**On the premises.** Arsenic tetramer vapour, As₄, of molecular mass $m$ = 299.69 amu fills a cell at $T$ = 600 K. It is an ideal gas at rest with number density $n$ and Maxwell speed density $f(v)\propto v^2e^{-mv^2/2kT}$, normalised to 1, with mean speed $\bar v=\sqrt{8kT/\pi m}$. The aperture, of area $A$, has a wall of zero thickness and is so small that the gas stays Maxwellian and molecules cross without colliding. Outside is vacuum. The angle $\theta$ is measured from the outward normal, and $\Phi$ is the number crossing per area and time.

**On counting the crossings: a wrong attempt.** *This comment contains an error and ends in a wrong result.* Molecules with speed $v$ and direction $\theta$ that cross during $dt$ fill a slanted cylinder of volume $Av\cos\theta\,dt$. A fraction $d\Omega/4\pi$ of the molecules moves into $d\Omega$. The aperture presents to them the projected area $A\cos\theta$, so a further factor $\cos\theta$ is applied:

$$d\Phi_{\text{wrong}}=n\,v\cos^2\theta\,f(v)\,dv\,\frac{d\Omega}{4\pi}.$$

Over the outward hemisphere $\int\cos^2\theta\,d\Omega=2\pi/3$, which gives $\Phi_{\text{wrong}}=n\bar v/6$ and a cosine-squared angular law.

**On the symptom.** The total can be counted without angles. Molecules with normal velocity $v_z>0$ cross if they start within $v_z\,dt$ of the aperture plane, so

$$\Phi=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi kT}}\,e^{-mv_z^2/2kT}\,dv_z=n\sqrt{\frac{kT}{2\pi m}}=\frac{n\bar v}{4}.$$

This contradicts $n\bar v/6$. The mean energy would not have revealed the slip, because the extra cosine leaves the speed factor $v f(v)$ unchanged.

**On the faulty line.** It is the one that applies "a further factor $\cos\theta$". The cylinder's volume is base times height, $A\cdot v\cos\theta\,dt$, or projected area times slant length, $A\cos\theta\cdot v\,dt$. These are the same volume, and the projection is already in it.

**On the mended derivation.** With one cosine,

$$d\Phi=n\,v\cos\theta\,f(v)\,dv\,\frac{d\Omega}{4\pi},\qquad d\Omega=\sin\theta\,d\theta\,d\varphi.$$

The $\sin\theta$ belongs to the solid angle. Since $\int\cos\theta\,d\Omega=\pi$ over the hemisphere, $\Phi=n\bar v/4$, in agreement with the count along $z$. Division by $\Phi$ splits the distribution into two normalised factors:

$$\frac{d\Phi}{\Phi}=\underbrace{\frac{m^2v^3}{2(kT)^2}\,e^{-mv^2/2kT}\,dv}_{\text{speed}}\;\underbrace{\frac{\cos\theta}{\pi}\,d\Omega}_{\text{direction}}.$$

**On the energy $2kT$.** Averaging $mv^2/2$ over the speed factor gives $2kT$, against $3kT/2$ in the bulk. The two velocity components parallel to the aperture keep $kT/2$ each. The normal one, weighted by $v_z$, carries $kT$. At 600 K the mean translational energy is 103 meV in the beam and 77.6 meV in the cell. Rotation and vibration of As₄ are not included.

**On the size of the error.** Take an assumed pressure of 0.1 Pa and an assumed aperture area of 1 mm². With $n=p/kT$:

| Count | Result for $\Phi$ | Molecules leaving per second |
|---|---|---|
| Correct | $n\bar v/4$ | 6.21 × 10¹⁴ |
| Wrong | $n\bar v/6$ | 4.14 × 10¹⁴ |

The slip loses 2.07 × 10¹⁴ molecules per second, one third of the true rate. The ratio $\Phi_{\text{wrong}}/\Phi=2/3$ contains neither temperature, pressure nor mass.

At which angles does the wrong count lose its molecules? Both counts are plotted per degree of $\theta$, with the $\sin\theta$ of the solid angle included and the correct $\Phi$ as the common divisor, so the area between the curves is the missing third. The curves nearly coincide close to the normal, and the gap is widest at about 64°.

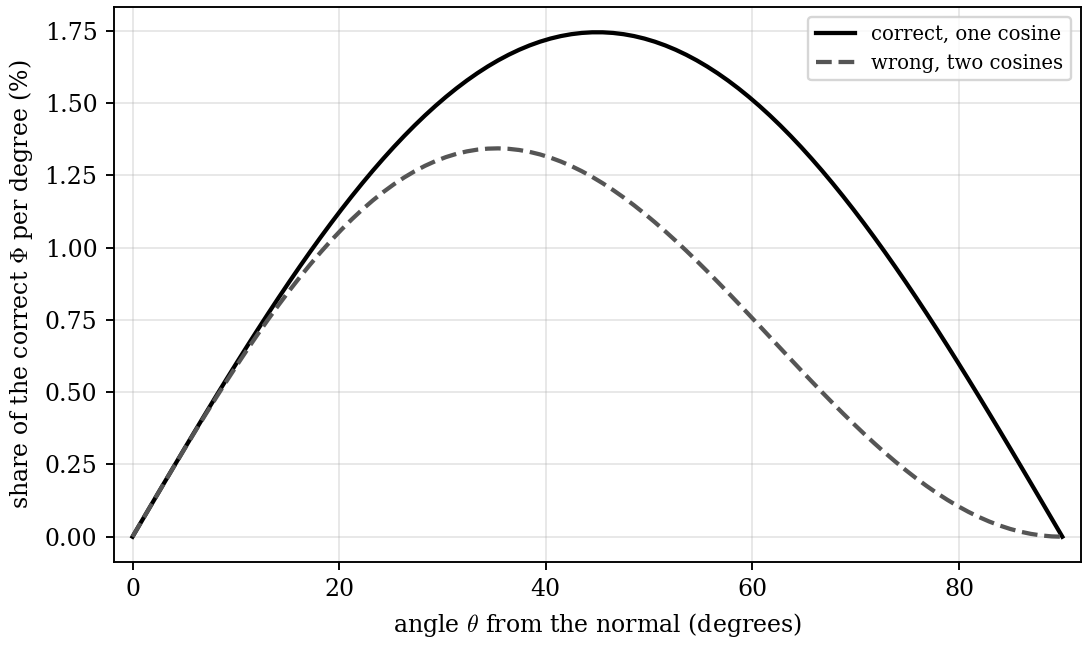

